# Tails of a filled band: what moves the exponential and what moves the power

**Student:** An isolated well binds a state that falls as a plain exponential. If I line up such wells and strengthen them, I expect the localised orbitals to shrink in the same proportion as that state. Why should I need more?

**Lecturer:** Let us test that. As a model of a one-dimensional semiconductor channel, take independent electrons of mass $m$ in a Kronig–Penney chain,

$$H=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}-\frac{\hbar^2\kappa}{m}\sum_j\delta(x-ja),\qquad \kappa>0,$$

with the lowest band filled and spin left out. One well alone binds the state $e^{-\kappa|x|}$. Assume $a$ = 2 nm and $\kappa$ = 1.5 nm⁻¹, so that $P=\kappa a=3$. We shall change the well strength, the period, the distance at which we look and the demand of orthogonality, and predict each response before calculating it.

## One branch point, several powers

**Lecturer:** Measure lengths in units of $a$ and energies in units of $\hbar^2/2ma^2$. Write the energy as $E=-z$ with $z=q^2$, so that $q$ is imaginary at positive energy. An unnormalised Bloch function is

$$v_k(x)=\frac{\sinh q(1-x)+e^{ik}\sinh qx}{q}\quad(0\le x\le1),\qquad v_k(x+n)=e^{ikn}v_k(x).$$

Its slope jumps by $2\cos k-2\cosh q$ at the origin, and the well demands a jump of $-2Pv_k(0)$. Hence

$$\cos k=D(z)=\cosh q-P\,S(z),\qquad S(z)=\frac{\sinh q}{q}=v_k(0).\tag{1}$$

Integrating $v_kv_{-k}$ over one cell and using (1) gives the norm $N=2SD'$, where a prime means $d/dz$.

**Student:** But $S$, $D$ and $v_k$ are entire functions of $z$. I see no singularity that could set a tail.

**Lecturer:** It appears when you solve (1) for $z$. The first zero of $S$, at $z=-\pi^2$, marks the upper edge of the first gap; there $D=-1$ and $D'=-P/2\pi^2$. As $z$ rises, $D$ therefore drops to a minimum at some $z_*>-\pi^2$ and then climbs through the lowest band. Define $h>0$ by

$$\cosh h=-D(z_*),\qquad D'(z_*)=0.\tag{2}$$

Then (1) reaches $z_*$ at $k_0=\pi+ih$. By Kohn's theorem for a one-dimensional periodic potential with an open first gap, the lowest band is analytic in $k$ apart from cuts running outward from square-root branch points at $\pi\pm ih$, modulo $2\pi$. The other extrema of $D$, and the zeros of $S$, belong to higher bands.

Put $y=i(k-k_0)$ and mark values at $z_*$ with a star. To lowest order (1) reads $y\sinh h=\tfrac12D''_*(z-z_*)^2$, so on the side of the lowest band

$$z-z_*\simeq c\sqrt y,\qquad c=\sqrt{2\sinh h/D''_*}.$$

**Student:** And how does a point at complex $k$ reach a large distance?

**Lecturer:** Let $\langle\cdots\rangle$ be the average over $0\le k\le2\pi$, and let $f_n=\langle e^{ikn}f(k)\rangle$. Suppose that $f$ is periodic, is analytic off those cuts, and has the leading singular term $Ay^b$, with $b>-1$ and not an integer. For $n>0$ lift the contour until it wraps the upper cut. There $k=k_0+it$ and $y^b=t^be^{\pm i\pi b}$ on the two sides, so for large $n$

$$f_n\simeq-(-1)^ne^{-hn}A\,\frac{\sin\pi b}{\pi}\int_0^\infty t^be^{-nt}\,dt=(-1)^n\frac{A}{\Gamma(-b)}\,n^{-(1+b)}e^{-hn}.\tag{3}$$

The position of the singularity fixes the exponential, and its type fixes the power $\alpha=1+b$.

Apply this to four quantities. The orthonormal Wannier function, with Bloch phases chosen positive at the origin, is $w(x)=\langle v_k(x)/\sqrt N\rangle$. The density matrix is $\rho(x,x')=\langle v_k(x)v_{-k}(x')/N\rangle$. The Fourier coefficients of the band energy are $\varepsilon_n=\langle e^{ikn}E\rangle$. Finally, $\varphi(x)=\langle v_k(x)\rangle$ is a Wannier-like function whose translates span the band without being orthogonal.

Sample the functions at the wells. Near $k_0$ we have $D'\simeq D''_*c\sqrt y$, and $D'=S/2-PS'$ gives $S'_*=S_*/2P$. With $B=cS_*/(4\sinh h)$ the four cases are:

| Quantity | $f(k)$ | $A$ | $b$ | Tail |
|---|---|---|---|---|
| $\rho(n,0)$ | $S/2D'$ | $B$ | $-1/2$ | $n^{-1/2}e^{-hn}$ |
| $w(n)$ | $\sqrt{S/2D'}$ | $\sqrt B$ | $-1/4$ | $n^{-3/4}e^{-hn}$ |
| $\varepsilon_n$ | $-z$ | $-c$ | $1/2$ | $n^{-3/2}e^{-hn}$ |
| $\varphi(n)$ | $S$ | $cS_*/2P$ | $1/2$ | $n^{-3/2}e^{-hn}$ |

**Student:** That looks inconsistent. The density matrix is built from Wannier functions, $\rho(n,0)=\sum_jw(n-j)\,w(-j)$. How can it fall more slowly than they do?

**Lecturer:** Every site between $0$ and $n$ contributes the same exponential $e^{-hn}$. The remaining sum of $j^{-3/4}(n-j)^{-3/4}$ tends to a beta integral, $n^{-1/2}\,\Gamma(1/4)^2/\sqrt\pi$. Multiply by $B/\Gamma(1/4)^2$ and you recover the tail of $\rho$, amplitude included.

For our chain, $P=3$, expansion of (1) gives

$$D=-2+\frac{z^2}{60}+\frac{z^3}{1260}+\cdots.$$

So $z_*=0$, $S_*=1$, $\cosh h=2$, $c^2=60\sqrt3$ and $B=15/c$. This makes $h$ = 1.32.

## First change: the strength of the wells

**Student:** Raise $\kappa$ by 10% at fixed period. I still say that $h$ rises by the same percentage.

**Lecturer:** Differentiate (2) with respect to $P$. The shift of $z_*$ drops out because $D'$ vanishes there, which leaves

$$\sinh h\,\frac{dh}{dP}=S_*.\tag{4}$$

Since $z_*>-\pi^2$, the right side is positive, so your sign is right for every $P>0$. For the size, set $P=3$: then $dh/dP=1/\sqrt3$ and $d\ln h/d\ln P=\sqrt3/h$ = 1.32. I predict a rise of 13.2%, more than yours.

The branch point remains a square root, so no power changes. At a distance of $n$ cells, each tail is multiplied by $e^{-n\Delta h}$ and by a ratio of amplitudes that does not depend on $n$. As a first estimate, keep the exponential with $\Delta h=\Delta P/\sqrt3$.

Now calculate, at $n$ = 5, for a change of 10% in either direction. Each ratio is the new value over the old one, and "integral" means the Fourier integral evaluated numerically over the band (1).

| | Weaker wells | Stronger wells |
|---|---|---|
| $P$ | 2.70 | 3.30 |
| $h$, linear estimate | 1.14 | 1.49 |
| $h$ from (2) | 1.15 | 1.49 |
| First estimate of every ratio | 2.38 | 0.421 |
| Ratio for $\rho$, from (3) | 2.06 | 0.461 |
| Ratio for $\rho$, integral | 2.06 | 0.462 |
| Ratio for $w$, from (3) | 2.19 | 0.436 |
| Ratio for $w$, integral | 2.16 | 0.441 |
| Ratio for $\varepsilon_n$, from (3) | 2.17 | 0.440 |
| Ratio for $\varepsilon_n$, integral | 2.18 | 0.437 |

**Student:** The three quantities do not change by the same factor, although you gave them the same $h$.

**Lecturer:** In (3) that difference is carried by the amplitudes. The stronger wells raise $h$ by 13.5%, but they also multiply $B$ by 1.12 and $c$ by 1.07. The density matrix takes the full factor of $B$, the Wannier function its square root, and $\varepsilon_n$ the factor of $c$. All three amplitudes grow, which offsets part of the drop in the exponential.

## Second change: the period

**Student:** Keep the original wells and stretch the chain by 10%. The cells are longer, so the tails must reach farther in nanometres.

**Lecturer:** Stretching also raises $P=\kappa a$, and with it the decay per cell. The decay length is $\ell=a/h$, so at fixed $\kappa$

$$\frac{d\ln\ell}{d\ln a}=1-\frac{d\ln h}{d\ln P}.$$

At $P=3$ this is −0.315. The gain in decay per cell outweighs the longer cell, and I predict that $\ell$ *shrinks* by 3.15%. Compression should lengthen it by the same amount to first order.

For the calculation, the values of $h$ are those in the table, because (2) depends on $a$ and $\kappa$ through $P$ alone. The original chain has $\ell$ = 1.52 nm. The stretched chain has 1.47 nm, a fall of 3.06%, and the compressed chain has 1.57 nm, a rise of 3.24%. The decay length of the isolated well, $1/\kappa$ = 0.667 nm, is the same in all three cases, so it cannot be what sets the tails.

**Student:** Is there any stretch that gives my answer?

**Lecturer:** Yes: weaken the wells as you stretch, so that $P$ stays at 3. Then $h$ is unchanged and $\ell$ grows in proportion to $a$, to 1.67 nm.

## Third change: the distance

**Student:** So far the powers have cancelled from every ratio. Show me a change that depends on them.

**Lecturer:** Return to the original chain and double the distance. With the common exponential removed, (3) predicts

$$Q=e^{hn}\left|\frac{f_{2n}}{f_n}\right|\simeq2^{-\alpha}.$$

So the density matrix should lose the least, and $\varepsilon_n$ and $\varphi$ the most. Going from 5 to 10 cells, the integrals give the following values, with an effective power defined as $-\log_2Q$.

| Quantity | $\alpha$ | Predicted $Q$ | $Q$ from integrals | Effective power |
|---|---|---|---|---|
| $\rho$ | $1/2$ | 0.707 | 0.714 | 0.486 |
| $w$ | $3/4$ | 0.595 | 0.631 | 0.664 |
| $\varepsilon_n$ | $3/2$ | 0.354 | 0.344 | 1.54 |
| $\varphi$ | $3/2$ | 0.354 | 0.336 | 1.58 |

**Student:** The order is right, but the Wannier function falls short of $3/4$. Why should I believe that power?

**Lecturer:** Because the next term predicts a shortfall. Each $f$ expands in steps of $\sqrt y$. For $\rho$, $\varepsilon_n$ and $\varphi$, the term after the leading singular one is a whole power of $y$. It has no cut and gives no tail, so the first relative correction is of order $1/n$. For $w$ the next term is $y^{1/4}$, and the correction is of order $n^{-1/2}$.

At $P=3$ the expansions are

$$\frac{S}{2D'}=\frac{15}{z}\left(1+\frac{2z}{21}+\cdots\right),\qquad z=c\sqrt y\left(1-\frac{c\sqrt y}{42}+\cdots\right),$$

so $S/2D'=By^{-1/2}\,(1+5c\sqrt y/42+\cdots)$. Take the square root and apply (3) to both terms. The tail of $w$ acquires the factor

$$1-\frac{\gamma}{\sqrt n},\qquad\gamma=-\frac{5c}{84}\,\frac{\Gamma(1/4)}{\Gamma(-1/4)},\tag{5}$$

with $\gamma$ = 0.449. This factor grows with $n$ and so lowers the effective power. It moves the prediction from $3/4$ to 0.648, against 0.664 from the integrals, and its effect vanishes as $n\to\infty$.

The distance $n$ is varied in the figure at fixed $P=3$, and the magnitudes of $\rho(n,0)$, $w(n)$ and $\varepsilon_n$ are shown with their common exponential, $h$ = 1.32, removed. On logarithmic axes (3) gives straight lines of slope $-1/2$, $-3/4$ and $-3/2$, and the points are the integrals. By 10 cells $\rho$ and $\varepsilon_n$ are close to their lines, while $w$ approaches its own more slowly and from below, as (5) predicts.

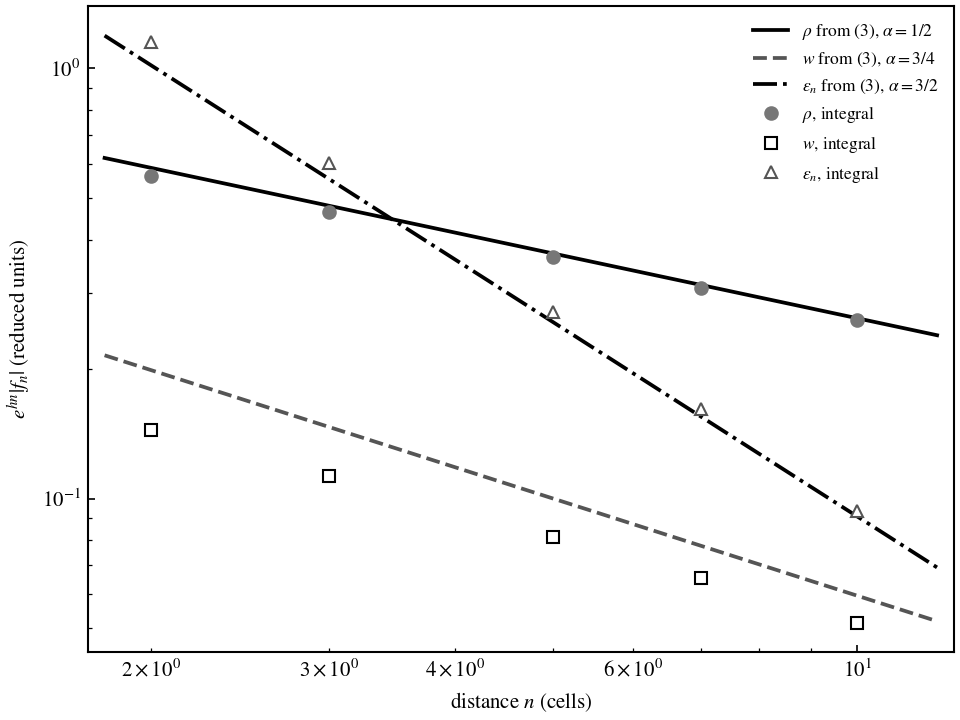

## Fourth change: giving up orthogonality

**Student:** Orthogonality forces an orbital to have a tail on its neighbours. If I replace $w$ by $\varphi$, I expect a larger $h$.

**Lecturer:** The replacement removes $N^{-1/2}$, which diverges as $y^{-1/4}$. It leaves the dependence of $v_k$ on $z$, and with it the square root at the same $k_0$. So I predict the same $h$ and an extra factor $n^{-3/4}$. The sign of the tail should also reverse, since $\Gamma(-1/2)$ is negative and $\Gamma(1/4)$ is positive.

To remove the arbitrary scale of $\varphi$, divide each function by its value at the central well and compare $\varphi(n)/\varphi(0)$ with $w(n)/w(0)$. With the central values taken from the integrals, (3) and (5) predict a quotient of −0.290 at 5 cells and −0.161 at 10 cells. The integrals give −0.314 and −0.167.

**Student:** Then $n^{-3/2}$ is the best that a non-orthogonal function can do?

**Lecturer:** No. Form the combination

$$\chi(x)=\varphi(x)+\frac{\varphi(x-1)+\varphi(x+1)}{2\cosh h}.$$

This multiplies $v_k$ by $1+\cos k/\cosh h$. The factor is positive for real $k$, so the translates of $\chi$ still span the band. Near $k_0$ it equals $y\tanh h$ to lowest order, which raises $b$ from $1/2$ to $3/2$. By (3), $\chi$ falls as $n^{-5/2}e^{-hn}$, with

$$\frac{\chi(n)}{\varphi(n)}\simeq-\frac{3\tanh h}{2n}.$$

At 10 cells this predicts −0.130, and the integrals give −0.157. Each repetition of the step raises the power by one more.

**Student:** Then some cleverer combination might remove the branch point altogether and beat $h$.

**Lecturer:** Suppose it did. Any nonzero function in the band has the form $\langle g(k)v_k(x)\rangle$ with a periodic $g$. If it fell at a rate greater than $h$ in both directions, its lattice Fourier sum $g(k)v_k(x)$ would be analytic at $k_0$ for every $x$. The quotient of its values at $x=1/2$ and $x=0$ would then have at worst a pole there. But $g$ cancels from that quotient, and for our chain

$$\frac{v_k(1/2)}{v_k(0)}=\frac{1+e^{ik}}{2\cosh(q/2)}=\frac{1+e^{ik}}{2}\left(1-\frac z8+\cdots\right).$$

This contains the term $-(1-e^{-h})\,c\sqrt y/16$, which does not vanish and has a cut, a contradiction. Recombining the occupied orbitals can raise the power, but no recombination raises the decay rate above the $h$ that (2) assigns to the chain.